Hindered rotor: the harmonic quantum factor in the Pitzer-Gwinn formula

The Pitzer-Gwinn formula assumes that quantum mechanics changes the partition function of a hindered rotor by the same factor as it changes that of a harmonic oscillator fitted to the bottom of the well. Dropping this assumption gives a correction of order ħ², equation (7) below.

Model and conventions

The torsion is one angle φ, separable from all other motions, with a constant reduced moment of inertia Iᵣ and angular momentum p:

H = p²/(2Iᵣ) + V(φ),   V(φ) = (V₀/2)(1 − cos nφ).

Energies are measured from the bottom of the wells, and wavefunctions have period 2π. We define the quantum partition function as q = (1/σ) Tr exp(−βH), where β = 1/(k_B T) and σ is the symmetry number. Primes denote derivatives with respect to φ. The curvature at a minimum is V″(0) = n²V₀/2 = Iᵣω², and we use

ω = n√(V₀/(2Iᵣ)),   B = ħ²/(2Iᵣ),   x = βV₀/2,   u = βħω.

The modified Bessel functions I₀(x) and I₁(x) are the means of exp(x cos θ) and of cos θ exp(x cos θ) over one period of θ.

Where the assumption enters

The classical partition function is the integral of exp(−βH) over p and φ, divided by σh. The momentum integral gives √(2πIᵣk_B T) and the angle integral gives 2π exp(−x) I₀(x), so

q_cl = [√(8π³Iᵣk_B T)/(σh)] exp(−x) I₀(x).   (1)

For x → 0 the factor exp(−x) I₀(x) tends to 1, which leaves the free rotor. For large x it approaches 1/√(2πx), and q_cl approaches (n/σ)/u, the value for n classical harmonic wells divided by σ.

Write q = Γq_cl, which defines the quantum factor Γ. A harmonic oscillator has the quantum partition function 1/[2 sinh(u/2)] and the classical one 1/u. Their ratio is

Γ_HO = (u/2)/sinh(u/2) = 1 − u²/24 + O(u⁴).   (2)

The assumption is the replacement of Γ by Γ_HO, which gives the Pitzer-Gwinn formula

q_PG = Γ_HO q_cl.   (3)

The quantum factor of the rotor itself

To find Γ we use the Wigner-Kirkwood expansion in powers of ħ at fixed Iᵣ, V₀ and T. This treats u² and n²βB as small and places no restriction on x.

Take the trace in the plane waves exp(ipφ/ħ), with p = mħ and m an integer. Define a function w(φ, p, β) by

exp(−βH) exp(ipφ/ħ) = w exp(ipφ/ħ) exp[−β(p²/(2Iᵣ) + V)],

where H on the left is the operator, and w = 1 at β = 0. The left side, call it ψ, obeys the Bloch equation ∂ψ/∂β = −Hψ. Inserting the right side gives

∂w/∂β = (iħp/Iᵣ)(w′ − βV′w) + (ħ²/(2Iᵣ))(w″ − 2βV′w′ − βV″w + β²V′²w).

Put w = 1 + ħw₁ + ħ²w₂ + … and integrate over β order by order:

w₁ = −ipβ²V′/(2Iᵣ),

w₂ = p²β³V″/(6Iᵣ²) − p²β⁴V′²/(8Iᵣ²) − β²V″/(4Iᵣ) + β³V′²/(6Iᵣ).

By Poisson summation, the sum over m equals an integral over p/ħ plus terms carrying the factors exp(−π²l²/(βB)), with l = 1, 2, … These vanish faster than any power of ħ and do not contribute to the series. Γ is therefore the classical thermal average of w.

The equation for w is unchanged when p and ħ both change sign. The odd orders are thus odd in p and average to zero. In w₂ the Gaussian momentum average replaces p² by Iᵣ/β, leaving

Γ = 1 − ħ²β²⟨V″⟩/(12Iᵣ) + ħ²β³⟨V′²⟩/(24Iᵣ) + O(ħ⁴).

Here ⟨…⟩ is the average over φ with weight exp(−βV). Integration by parts over the full circle has no boundary term and gives β⟨V′²⟩ = ⟨V″⟩. Hence

Γ = 1 − ħ²β²⟨V″⟩/(24Iᵣ) + O(ħ⁴).   (4)

Setting ⟨V″⟩ = Iᵣω² in (4) reproduces (2). At this order, then, the Pitzer-Gwinn assumption replaces the thermally averaged curvature by the curvature at the minimum.

For the cosine potential V″ = Iᵣω² cos nφ, and the weight is proportional to exp(x cos nφ). The ratio of the two curvatures is

r(x) = ⟨cos nφ⟩ = I₁(x)/I₀(x),   (5)

so that

Γ = 1 − u²r(x)/24 + O(ħ⁴).   (6)

The first correction

Dividing (6) by (2) gives

q/q_PG = 1 + δ + O(ħ⁴),   δ = (u²/24)[1 − I₁(x)/I₀(x)].   (7)

For x > 0 we have 0 < r < 1. To order ħ², q_cl is therefore too large by the fraction u²r/24, and q_PG is too small by the fraction u²(1 − r)/24.

The limits of δ follow with u² = n²β²BV₀. For large x the weight is a narrow Gaussian in nφ about each minimum, with variance 1/x. Then 1 − r ≈ 1/(2x), and δ ≈ n²B/(24k_B T), independent of the barrier height. For small x we have r ≈ x/2, and δ approaches u²/24, which cancels the leading term of the Pitzer-Gwinn factor.

The derivative dr/dx is the variance of cos nφ, which is positive, so r rises steadily from 0 to 1. The two errors are equal in size at the single point where r = 1/2, namely x* = 1.159. This defines the temperature

T* = V₀/(2k_B x*).   (8)

To order ħ², q_PG is closer to q below T*, and the uncorrected q_cl is closer above it. T* does not depend on the moment of inertia.

Size of the correction for threefold torsions

We take two model torsions with n = σ = 3, between 300 and 1500 K. Their parameters are assumed, and the results are those of the models.

Model 1 is an ethane-type torsion, with assumed values V₀/(hc) = 1010 cm⁻¹ and Iᵣ = 1.6 amu Å². These give B/(hc) = 10.5 cm⁻¹, ħω/(hc) = 309 cm⁻¹ and T* = 627 K.

Model 2 stands for a torsion of the kind in the process gas disilane, with assumed values V₀/(hc) = 400 cm⁻¹ and Iᵣ = 3 amu Å². These give B/(hc) = 5.62 cm⁻¹, ħω/(hc) = 142 cm⁻¹ and T* = 248 K.

In model 1, u exceeds 1 at 300 K, so we also evaluate q without expanding in ħ. In the plane-wave basis H has diagonal elements Bm² + V₀/2, and elements −V₀/4 between states whose m differ by 3. It splits into three blocks with m = 3j + s and s = 0, +1, −1, the last two having the same eigenvalues. We diagonalise the blocks for |j| ≤ 20, sum the Boltzmann factors and divide by σ. The last two columns below use this q, while δ comes from (7).

Model 1

T (K) | x | u | δ (%) | q/q_PG − 1 (%) | q/q_cl − 1 (%)
300 | 2.42 | 1.48 | 2.24 | 2.38 | −6.44
500 | 1.45 | 0.891 | 1.37 | 1.41 | −1.87
700 | 1.04 | 0.636 | 0.911 | 0.924 | −0.758
1000 | 0.727 | 0.445 | 0.544 | 0.548 | −0.278
1500 | 0.484 | 0.297 | 0.281 | 0.282 | −0.0856

Model 2

T (K) | x | u | δ (%) | q/q_PG − 1 (%) | q/q_cl − 1 (%)
300 | 0.959 | 0.682 | 1.10 | 1.12 | −0.815
700 | 0.411 | 0.292 | 0.284 | 0.285 | −0.0709
1500 | 0.192 | 0.136 | 0.0701 | 0.0702 | −0.00737

In every row q lies between q_PG and q_cl, and δ reproduces q/q_PG − 1 to within a tenth of its value. For model 1 at 300 K, multiplying q_PG by 1 + δ reduces the discrepancy from 2.38 % to 0.14 %.

The rows also agree with (8). In model 1, q_PG is the closer approximation at 300 and 500 K, and q_cl is closer in the three hotter rows. In model 2, T* lies below 300 K and q_cl is closer in all three rows.

The size of the relative error of q_PG and of q_cl is plotted against temperature for model 1, with the results of order ħ² as curves and the tabulated values from diagonalisation as points. Both errors fall as T rises, but that of q_cl falls faster. The curves cross at T* = 627 K, above which the harmonic factor makes the classical result worse.

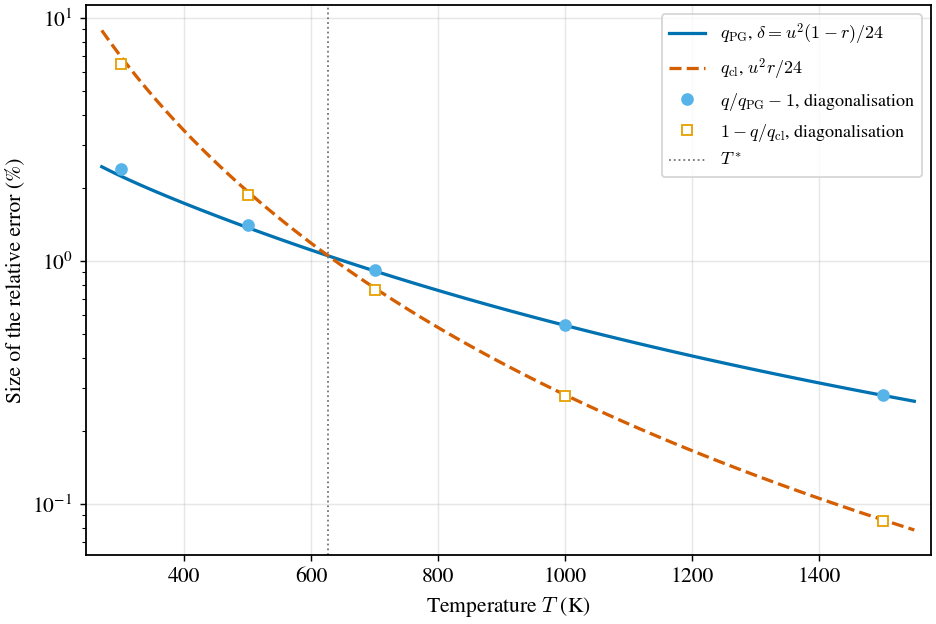

Effect on a rate constant

In conventional transition-state theory the rate constant k is proportional to the partition function of the transition state divided by that of the reactant. Let the torsion be separable in both, with corrections δ‡ and δ, and keep all other factors fixed. The rate constant k_PG obtained with (3) then satisfies

k_PG/k = 1 + δ − δ‡ + O(ħ⁴).

A torsion with the same V₀, Iᵣ and n in both structures gives no net error. If it becomes a free rotor at the transition state, u vanishes there and δ‡ = 0. With model 1 as the reactant, k_PG is then too high, to order ħ², by 2.2 % at 300 K and by 0.28 % at 1500 K.